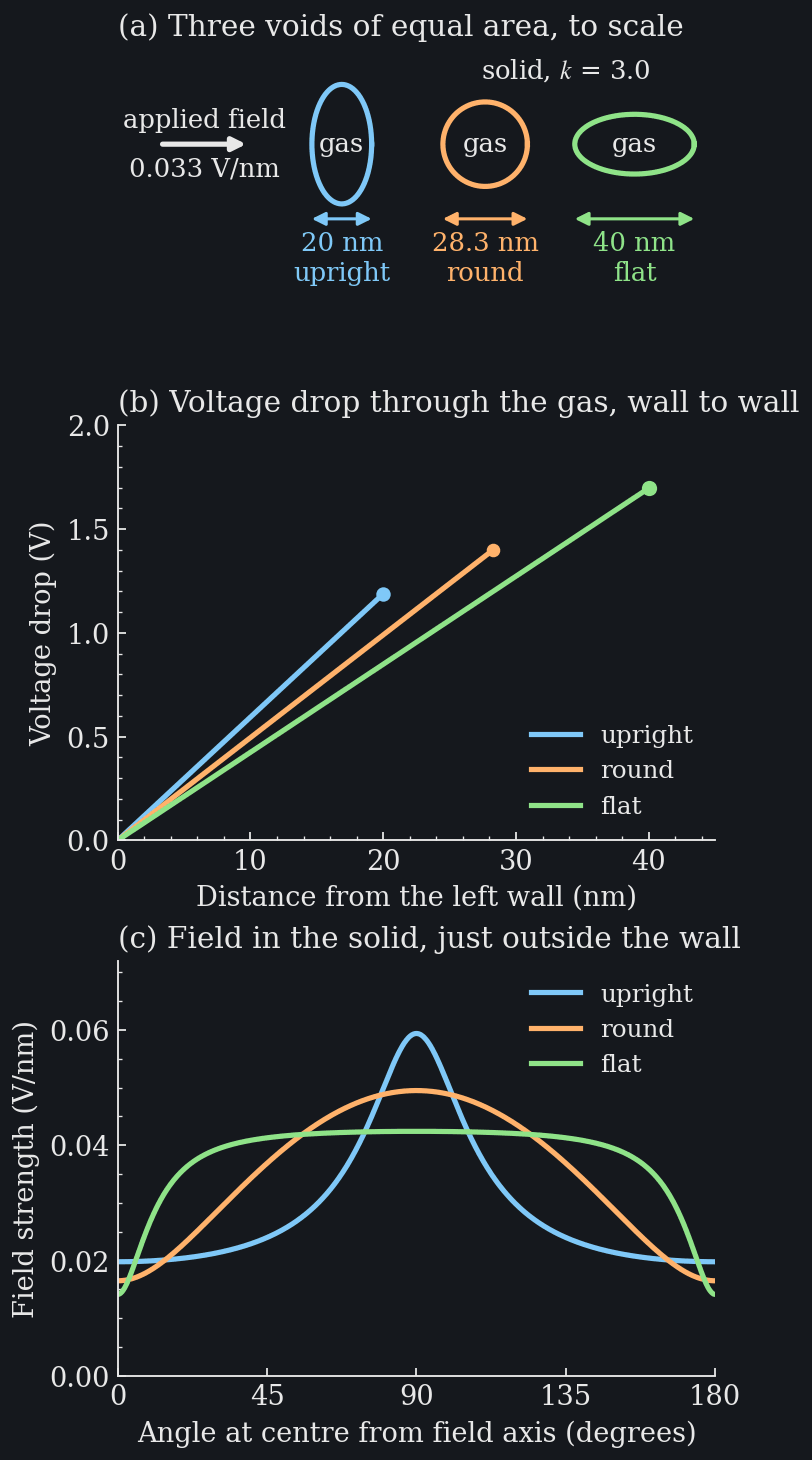

**Panel (b), blue dot.** The calculation is electrostatic, for isolated, very long voids with no free charge on their walls. Each line is straight, so the field along the path through the gas is constant, and the endpoint alone gives it. For the upright void, about 1.2 V over 20 nm is 0.06 V/nm. Keep that slope in hand.

**Panel (c), blue summit.** Your slope from (b) reappears here as a height, although this field is in the solid, at the top of the void, well away from the path across its middle. Two facts join them. The field inside an elliptical void is uniform, so the value on the path also holds just under the top wall. There the wall runs parallel to the field, and a tangential field is continuous across a boundary. Repeat the division for the orange and green dots, then look at their summits.

**Panel (c), left edge.** At 0° the field meets the wall head-on. Now the displacement is continuous, so the field in the solid is the gas field divided by the relative permittivity $k$. Divide any curve's summit by its value at this edge: all three shapes return the same number, and it is already written in (a).

**Panel (c), the 45° tick.** Between these extremes, the slope in (b) still sets the scale, and the tilt of the wall does the rest. Let $E_{\rm gas}$ be the field in the gas and $\alpha$ the angle between the wall's normal and the applied field. Then

$$E_{\rm solid}=E_{\rm gas}\sqrt{\sin^2\alpha+\frac{\cos^2\alpha}{k^2}}.$$

On an ellipse $\alpha$ is not the angle at the centre. At 45° on the upright void, $\tan\alpha=(10/20)^2=1/4$, so $\alpha\approx14^\circ$ and the root is about 0.40. The prediction is $0.40\times0.06\approx0.024$ V/nm; check it on the blue curve. For the flat void $\tan\alpha=4$, so the wall there is already nearly parallel to the field. Hence the broad green plateau.

**Panel (b), the three dots together.** Compare their order in height with the order of the summits in (c). Going from upright to flat doubles the path but multiplies the voltage by only $1.7/1.2\approx1.4$, so the field falls to about 0.7 of its value. Among these voids, the one with the largest voltage across it puts the smallest peak field on the solid. Voltage becomes a gauge of that peak only after division by the width.

**Panel (c), both edges again.** Suppose the solid leaks slowly under a constant voltage and charge gathers on the wall. In the limit of uniform ohmic leakage into a non-conducting void, the curves here would sink to zero, and the ratio that gave $k$ would be lost. The match between slope and summit would survive, because surface charge makes no jump in the tangential field.